# Does a p electron avoid the nucleus?

Claim: *an electron in a p state is kept away from the nucleus, because its orbital angular momentum $l=1$ forces the amplitude to vanish in proportion to $r$.*

Test it on a single electron bound to a lead nucleus, described by the Dirac equation with the nucleus taken as a point charge. Panel (b) shows the exact amplitudes of three states, combining the upper and lower halves of the spinor, $P/r$ and $Q/r$. Two of the three are p states.

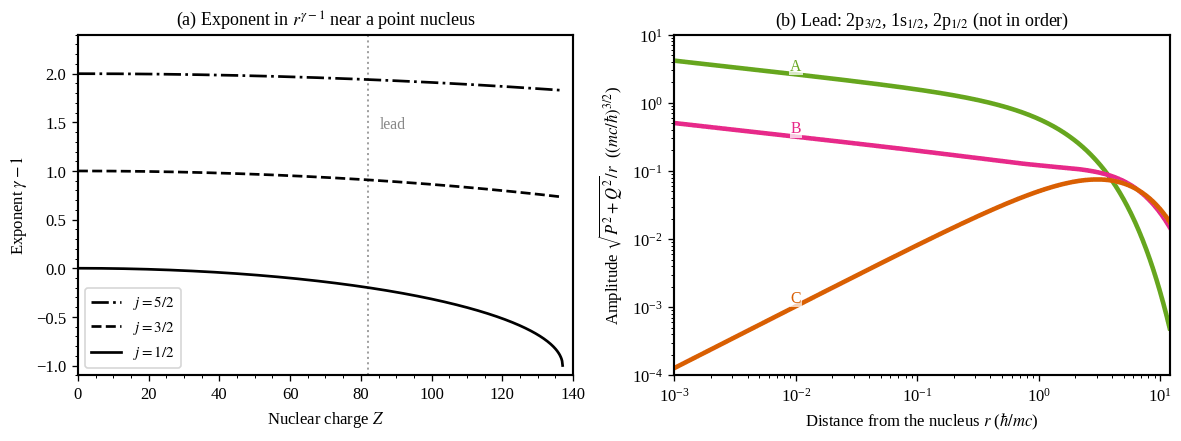

## The curve that breaks the claim

Start at the right edge of panel (b). The 1s state is the most tightly bound and dies off first, which identifies its curve. The other two are the p states, and towards the left they part company. One drops steeply, as claimed. The other climbs, and it runs parallel to 1s.

On logarithmic axes, parallel straight lines mean the same power of $r$. Follow B from $r=10^{-3}$ to $10^{-2}$: it falls from 0.5 to a little over 0.3, a factor of about 1.6. The base-10 logarithm of that factor is the depth below zero at which the solid curve in panel (a) crosses the dotted line.

That curve belongs to $j=1/2$, with no mention of $l$. Close to a point charge, the rest energy and the binding energy are negligible beside the potential, so the Dirac equation has no length scale left and its solutions are powers, $r^{\gamma-1}$, with

$$\gamma=\sqrt{(j+\tfrac12)^2-(Z\alpha)^2},$$

where $\alpha\approx1/137$. The two halves of a Dirac spinor share $j$ but differ by one unit in $l$. In p$_{1/2}$ the lower half is an s wave, and the Coulomb field locks both halves to a common power. For 2p$_{1/2}$ in lead, $Q/P$ tends to $-3.0$ at the nucleus, so the "small" component carries nine tenths of the density there.

## What is left of the barrier

The distinction between s$_{1/2}$ and p$_{1/2}$ survives in the prefactor. At the left edge of panel (b), A lies about 8 times above B. A factor of 2.4 comes from the change of shell: a 2s curve, not drawn, would run parallel to A there, lower by that factor. The remaining factor of 3.4 separates 2s from 2p$_{1/2}$, whose density close in is about one twelfth of the 2s density.

Now follow the solid curve in panel (a) towards small $Z$. It ends at the exponent of an s wave, not at that of a p wave. In light atoms the p$_{1/2}$ amplitude therefore still levels off near the nucleus instead of vanishing, but the level sinks, relative to an s state of the same shell, in proportion to $Z\alpha$. The familiar p-wave behaviour returns because this inner part becomes faint.

A real nucleus cuts the power law off. A uniformly charged sphere with lead's rms radius of 5.50 fm has a surface at $\sqrt{5/3}\times5.50\approx7.1$ fm. With $\hbar/mc\approx386$ fm, that is $r\approx0.02$ on the axis. Inside it, the climb of A and B gives way to a finite value at the centre, while 2p$_{3/2}$ still goes to zero.

## Use it on d states

Take 3d$_{3/2}$ and 3d$_{5/2}$ in lead. Nonrelativistically both go as $r^2$, losing a factor of 100 for each tenfold step inward. The rule instead sends you to two different curves in panel (a):

- **3d$_{3/2}$:** the dashed curve at the dotted line gives a loss of only about 8 per decade. Close in, this d state runs parallel to one of the p states already drawn in panel (b).
- **3d$_{5/2}$:** the dash-dotted curve gives a loss of between 80 and 90, close to the nonrelativistic value.

So each tenfold step towards the nucleus favours 3d$_{3/2}$ over its partner by roughly another factor of ten in amplitude, as long as $r$ stays outside the nucleus and well inside the orbital.

Then change the element. For which $Z$ would a p$_{1/2}$ amplitude grow 2.5-fold per decade inward? Since $\log_{10}2.5\approx0.4$, go down the solid curve to that depth and read off the charge. At the same $Z$, the dashed curve is still above 0.8: a p$_{3/2}$ electron there continues to obey the original claim rather well.